# Radius and asymmetry of a hollow oxide shell from its attraction to a gas atom

A process-gas atom outside a hollow particle is attracted by every site in the particle's wall. The total energy depends on the radius of the wall, on the strength of the attraction and on how evenly the sites are spread. This tutorial derives that dependence from Sack's expansion of a power of the distance, infers the three parameters from a few energies, and carries the errors of the data through to the results.

## 1. The model

The particle is a model oxide shell that has received more material on one side than on the other. The premises are:

- The wall is a sphere of radius $a$ and zero thickness, with known centre and symmetry axis.
- The atom and a site at distance $r_{12}$ have the energy $-C_6/r_{12}^6$, with the same $C_6>0$ for all sites. These energies add, and no other interaction acts.
- The $N$ sites are smeared continuously. Their number per solid angle at polar angle $\theta'$ is $(N/4\pi)[1+\varepsilon P_1(\cos\theta')+\beta P_2(\cos\theta')]$, where $P_l$ is the Legendre polynomial with $P_l(1)=1$.
- The atom is at distance $r>a$ from the centre and at polar angle $\theta$.

We work with the binding energy $E$, the negative of the interaction energy. Since $N$ and $C_6$ enter $E$ as a product, the unknowns are the strength $A=NC_6$, the radius $a$ and the asymmetry $\varepsilon$. The inversion takes $\beta=0$, and Section 6 tests that premise.

## 2. Sack's expansion

Two points lie at distances $r_<$ and $r_>$ from the centre, with $r_<<r_>$ and an angle $\gamma$ between their directions. Put $t=r_</r_>$, $x=t^2$ and $\mu=\cos\gamma$. For real $n$, the law of cosines gives

$$r_{12}^n=r_>^n\,(1-2t\mu+t^2)^{n/2}=\sum_{l=0}^\infty R_{nl}\,P_l(\mu),$$

which defines the radial functions $R_{nl}$. We find them in three steps, writing $(p)_k=p(p+1)\cdots(p+k-1)$ and $(p)_0=1$.

**Form of the series.** The bracket equals $(1-te^{i\gamma})(1-te^{-i\gamma})$, so its power has a series in $t$ that converges for $t<1$. The coefficient of $t^j$ is a polynomial in $\mu$ of degree at most $j$ and with the parity of $j$. It is therefore orthogonal to $P_l$ unless $j=l+2k$ with $k=0,1,2,\dots$, and

$$R_{nl}=r_>^n\sum_{k=0}^\infty c_k(n,l)\,t^{l+2k}.$$

**First coefficient.** By the binomial theorem, $t^l\mu^l$ has the coefficient $2^l(-n/2)_l/l!$. In $P_l$, the coefficient of $\mu^l$ is $2^l(1/2)_l/l!$. Their ratio is

$$c_0(n,l)=\frac{(-n/2)_l}{(1/2)_l}.$$

**Recurrence.** The Laplacian with respect to the inner point gives $\nabla^2r_{12}^n=n(n+1)\,r_{12}^{n-2}$. Applied to a single term $r_<^{l+2k}P_l$, it gives $4k(k+l+\tfrac12)\,r_<^{l+2k-2}P_l$. Matching terms yields

$$4k\left(k+l+\tfrac12\right)c_k(n,l)=n(n+1)\,c_{k-1}(n-2,l).$$

Applying this $k$ times leads to

$$c_k(n,l)=\frac{(-n/2)_k\,(-(n+1)/2)_k}{k!\,(l+3/2)_k}\;\frac{(k-n/2)_l}{(1/2)_l}.$$

Now use $(-n/2)_k\,(k-n/2)_l=(-n/2)_l\,(l-n/2)_k$. The sum over $k$ becomes a hypergeometric series, defined by ${}_2F_1(p_1,p_2;p_3;x)=\sum_k (p_1)_k(p_2)_k\,x^k/[(p_3)_k\,k!]$, and the result is Sack's formula:

$$R_{nl}=\frac{(-n/2)_l}{(1/2)_l}\;r_>^n\,t^l\;{}_2F_1\!\left(l-\frac n2,\,-\frac{n+1}{2};\,l+\frac32;\,t^2\right).\tag{1}$$

For even $n\ge0$ the prefactor vanishes when $l>n/2$, so the Legendre series ends at $l=n/2$. For odd $n\ge-1$ the second parameter is zero or a negative integer, so each ${}_2F_1$ is a polynomial.

## 3. The energy outside the shell

Set $n=-6$, $r_>=r$ and $r_<=a$, so that $t=a/r$. Euler's transformation, valid for $|x|<1$, reads

$${}_2F_1(p_1,p_2;p_3;x)=(1-x)^{p_3-p_1-p_2}\,{}_2F_1(p_3-p_1,p_3-p_2;p_3;x).$$

It turns Eq. (1) into

$$R_{-6,l}=\frac{(3)_l}{(1/2)_l}\,\frac{t^l}{r^6(1-x)^4}\;{}_2F_1\!\left(-\tfrac32,\,l-1;\,l+\tfrac32;\,x\right).$$

The remaining series equals $1+x$ for $l=0$ and $1$ for $l=1$. The prefactors $(3)_l/(1/2)_l$ are $1$, $6$ and $16$ for $l=0,1,2$.

The addition theorem of spherical harmonics and their orthogonality give the integral over the directions of the sites:

$$\int\frac{d\Omega'}{4\pi}\,P_l(\cos\gamma)\,P_{l'}(\cos\theta')=\frac{\delta_{ll'}}{2l+1}\,P_l(\cos\theta).$$

Each Legendre component of the density thus selects one radial function:

$$E=A\left[R_{-6,0}+\frac{\varepsilon}{3}R_{-6,1}\cos\theta+\frac{\beta}{5}R_{-6,2}\,P_2(\cos\theta)\right].$$

Inserting the three functions gives the forward model,

$$E(r,\theta)=A\,g(r,a)\left[1+\frac{2\varepsilon t}{1+x}\cos\theta+\beta\,b(x)\,P_2(\cos\theta)\right],\tag{2}$$

with

$$g(r,a)=\frac{r^2+a^2}{(r^2-a^2)^4},\qquad b(x)=\frac{16x}{5(1+x)}\;{}_2F_1\!\left(-\tfrac32,1;\tfrac72;x\right).$$

## 4. The data and their inversion

The binding energies below were made for this exercise and rounded to three figures. They stand for the output of an energy calculation with the atom held at five positions. Each is assigned an independent relative standard deviation $\sigma$ of 1 %, rounding included. The distances are taken as free of error until Section 6.

| Index $i$ | $r_i$ (nm) | $E_i^+$ at $\theta=0$ (meV) | $E_i^-$ at $\theta=\pi$ (meV) | $Q$ at $\theta=\pi/2$ (meV) |
|---|---|---|---|---|
| 1 | 1.60 | 51.2 | 28.3 | 39.5 |
| 2 | 2.40 | 0.538 | 0.337 | none |

The problem is to find $a$, $A$ and $\varepsilon$, with their uncertainties, from the four readings on the axis. The reading $Q$ is kept for the test of $\beta$.

**Separate the angular components.** At each distance form the mean $M_i$ and the contrast $\eta_i$. With $\beta=0$, Eq. (2) gives

$$M_i=\frac{E_i^++E_i^-}{2}=A\,g(r_i,a),\qquad \eta_i=\frac{E_i^+-E_i^-}{E_i^++E_i^-}=\frac{2\varepsilon t_i}{1+x_i}.\tag{3}$$

The means are 39.75 meV and 0.4375 meV. The contrasts are 0.288 and 0.230.

**Find the radius.** The strength cancels from the ratio of the means:

$$\frac{M_1}{M_2}=\frac{r_1^2+a^2}{r_2^2+a^2}\left(\frac{r_2^2-a^2}{r_1^2-a^2}\right)^4.\tag{4}$$

To see whether this fixes $a$, define the sensitivity

$$S=\frac{\partial\ln g}{\partial\ln a}=\frac{2x}{1+x}+\frac{8x}{1-x}.$$

Both terms increase with $x$, and $x_1>x_2$ because $r_1<r_2$. The logarithmic slope of the right side of Eq. (4), $D=S_1-S_2$, is therefore positive. That side rises monotonically from $(r_2/r_1)^6$ at $a=0$ to infinity as $a\to r_1$. A positive radius exists, and is unique, when the ratio of the means exceeds $(r_2/r_1)^6$.

Here the ratio is 90.9 and the threshold is 11.4. Solving Eq. (4) numerically between $0$ and $r_1$ gives a radius of 1.1504 nm.

The right side of Eq. (4) is compared with the ratio from the data in the figure, where the trial radius $a$ varies while $r_1$ and $r_2$ stay at 1.60 nm and 2.40 nm. The curve starts flat at the threshold $(r_2/r_1)^6$, rises monotonically and crosses the value 90.9 only once, at the inferred radius. It is steep there, so a small relative error in the ratio moves the radius much less than it would for a small shell, on the flat part of the curve.

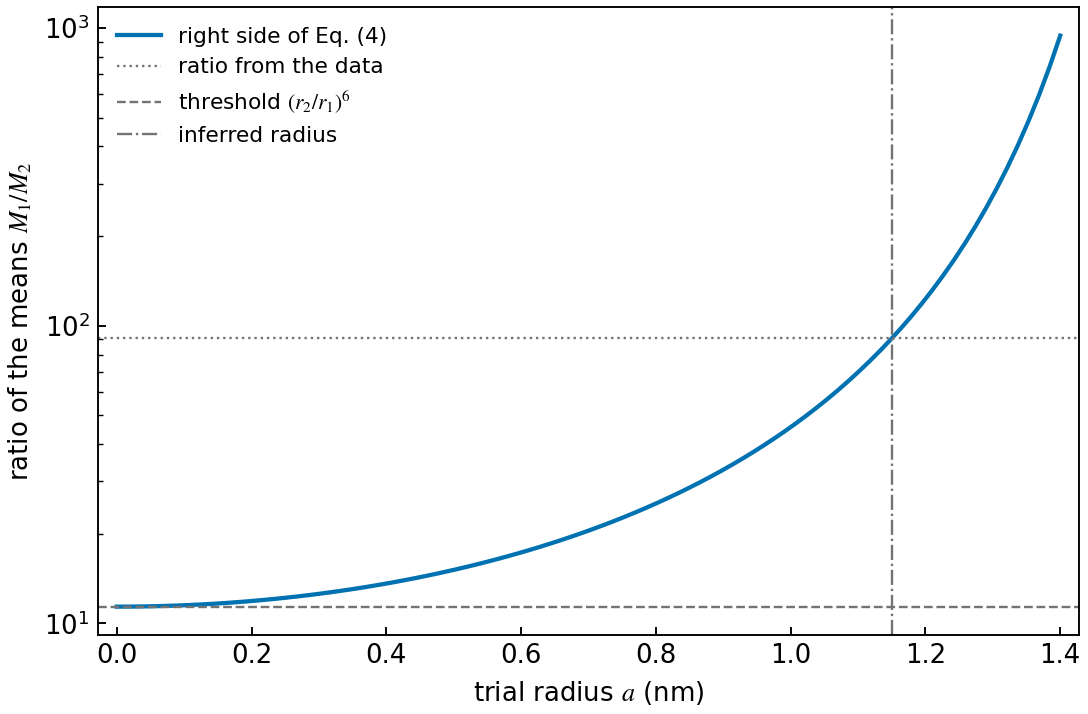

**Find the strength and the asymmetry.** Equation (3) gives $A=M_1/g(r_1,a)$, which is 23.93 meV nm⁶. It also gives one estimate of the asymmetry from each distance,

$$\varepsilon_i=\eta_i\,\frac{1+x_i}{2t_i}.\tag{5}$$

The inner pair yields 0.304 and the outer pair 0.295. Whether these agree is a question for the error analysis.

## 5. How random errors carry through

Let $u_i^\pm=\delta E_i^\pm/E_i^\pm$ be the relative errors of the readings, each with zero mean and variance $\sigma^2$. We work to first order in the errors and evaluate all coefficients at the inferred parameters.

**Means and contrasts.** Since $E_i^\pm=M_i(1\pm\eta_i)$, differentiating Eq. (3) gives

$$m_i\equiv\frac{\delta M_i}{M_i}=\frac{(1+\eta_i)u_i^++(1-\eta_i)u_i^-}{2},\qquad h_i\equiv\frac{\delta\eta_i}{\eta_i}=\frac{1-\eta_i^2}{2\eta_i}\,(u_i^+-u_i^-).$$

The variance $v_i$ of $m_i$, the variance $H_i$ of $h_i$ and their covariance $K_i$ follow from the independence of the readings:

$$v_i=\frac{\sigma^2}{2}(1+\eta_i^2),\qquad H_i=\frac{\sigma^2(1-\eta_i^2)^2}{2\eta_i^2},\qquad K_i=\frac{\sigma^2}{2}(1-\eta_i^2).$$

Errors at different distances are uncorrelated.

**Radius and strength.** The relation $M_i=Ag(r_i,a)$ gives two linear equations, $m_i=\delta A/A+S_i\,\delta a/a$. Their solution is

$$\frac{\delta a}{a}=\frac{m_1-m_2}{D},\qquad \frac{\delta A}{A}=\frac{S_1m_2-S_2m_1}{D}.\tag{6}$$

Squaring and averaging gives the standard deviations

$$\frac{\sigma_a}{a}=\frac{\sqrt{v_1+v_2}}{D},\qquad \frac{\sigma_A}{A}=\frac{\sqrt{S_2^2v_1+S_1^2v_2}}{D}.\tag{7}$$

The sensitivities are 9.24 and 2.76, and their difference $D$ is 6.48. The relative uncertainty is then 0.16 % for the radius and 1.1 % for the strength. Division by $D$ makes the radius more precise, in relative terms, than a single reading.

Averaging the product of the two expressions in Eq. (6) gives the correlation coefficient of $a$ and $A$,

$$\rho_{aA}=-\frac{S_2v_1+S_1v_2}{\sqrt{(v_1+v_2)(S_2^2v_1+S_1^2v_2)}},$$

which is −0.88. The sign is negative because a larger radius increases $g$, and a smaller strength compensates for it.

Equation (7) also guides the choice of distances. For small $x$, $S\approx10x$, so $D$ falls as the inverse square of a common scale factor on the distances. Doubling both distances at the same $\sigma$, with $S_i$ and $\eta_i$ recomputed from their full formulas, raises the uncertainty of the radius to 1.2 %.

**Asymmetry.** Differentiating Eq. (5) gives

$$\frac{\delta\varepsilon_i}{\varepsilon_i}=h_i-\kappa_i\frac{\delta a}{a},\qquad \kappa_i=\frac{1-x_i}{1+x_i}.\tag{8}$$

Since $H_1<H_2$ for these data, we adopt $\varepsilon_1$ as the result and keep $\varepsilon_2$ as a check. The errors $h_1$ and $\delta a$ share the inner readings, which produces a cross term:

$$\left(\frac{\sigma_\varepsilon}{\varepsilon_1}\right)^2=H_1+\kappa_1^2\left(\frac{\sigma_a}{a}\right)^2-\frac{2\kappa_1K_1}{D}.$$

The resulting $\sigma_\varepsilon$ is 0.007.

**Consistency.** Four readings and three parameters leave one condition: $w=\ln(\varepsilon_1/\varepsilon_2)$ vanishes for error-free data that obey the model. By Eqs. (6) and (8), its variance is

$$\sigma_w^2=H_1+H_2+(\kappa_1-\kappa_2)^2\left(\frac{\sigma_a}{a}\right)^2-\frac{2(\kappa_1-\kappa_2)(K_1+K_2)}{D}.$$

The data give a $w$ of 0.031 against a $\sigma_w$ of 0.037. The two estimates agree within one standard deviation.

## 6. How systematic errors carry through

Equations (6) and (8) apply to a systematic error as well, once it is expressed through $m_i$ and $h_i$.

**An offset in the distances.** The function $g$ is homogeneous of degree $-6$ in $r$ and $a$, so $\partial\ln g/\partial\ln r=-(6+S)$. Suppose that both distances used in the analysis are too large by $\delta r$. This acts like an error $m_i=(6+S_i)\,\delta r/r_i$ in the means, and Eq. (6) gives

$$\delta a=\frac{a}{D}\left(\frac{6+S_1}{r_1}-\frac{6+S_2}{r_2}\right)\delta r.$$

The factor multiplying $\delta r$ is 1.04. An assumed offset of 0.01 nm shifts the radius by 0.0104 nm, or 5.7 times $\sigma_a$. To keep this shift below $\sigma_a$, the offset must be smaller than 1.8 pm.

**An overlooked $P_2$ component.** At both poles $P_2=1$. By Eq. (2), a nonzero $\beta$ multiplies each mean by $1+\beta b_i$, where $b_i=b(x_i)$, and divides each contrast by the same factor. To first order, $m_i=\beta b_i$ and $h_i=-\beta b_i$, so

$$\frac{\delta a}{a}=\beta\,\frac{b_1-b_2}{D},\qquad \frac{\delta A}{A}=\beta\,\frac{S_1b_2-S_2b_1}{D},\qquad \delta w=-\beta\,(b_1-b_2)\left(1+\frac{\kappa_1-\kappa_2}{D}\right).$$

Here $b_1$ is 0.864 and $b_2$ is 0.541. An assumed $\beta$ of 0.1 biases the radius by 0.50 % and the strength by 4.0 %, both more than their standard deviations. It changes $w$ by -0.031, which is smaller in size than $\sigma_w$. Passing the consistency check therefore does not exclude such a component.

The equatorial reading supplies the missing information. At $\theta=\pi/2$ the $\varepsilon$ term vanishes and $P_2=-1/2$, so $M_1/Q=(1+\beta b_1)/(1-\beta b_1/2)$. Solving for $\beta$, and linearising about $\beta=0$ for its error, gives

$$\beta=\frac{M_1-Q}{b_1\,(Q+M_1/2)},\qquad \sigma_\beta=\frac{2\sqrt{v_1+\sigma^2}}{3\,b_1}.$$

With $b_1$ taken at the inferred radius, the result is 0.005 ± 0.010. It is compatible with zero, as the inversion supposed.

## 7. Result

The readings were made from Eq. (2) with $\beta=0$ and the assumed parameters in the last column below. Each was displaced from its model value by less than $\sigma$, rounding included. The quoted uncertainties are first-order standard deviations for the model of Section 1, with $\beta$ fixed at zero and error-free distances.

| Parameter | Inferred | Assumed in making the data |
|---|---|---|
| Radius $a$ (nm) | 1.1504 ± 0.0018 | 1.15 |
| Strength $A$ (meV nm⁶) | 23.93 ± 0.26 | 24 |
| Asymmetry $\varepsilon$ | 0.304 ± 0.007 | 0.3 |

Each of the three inferred parameters lies within one standard deviation of the value from which the data were made.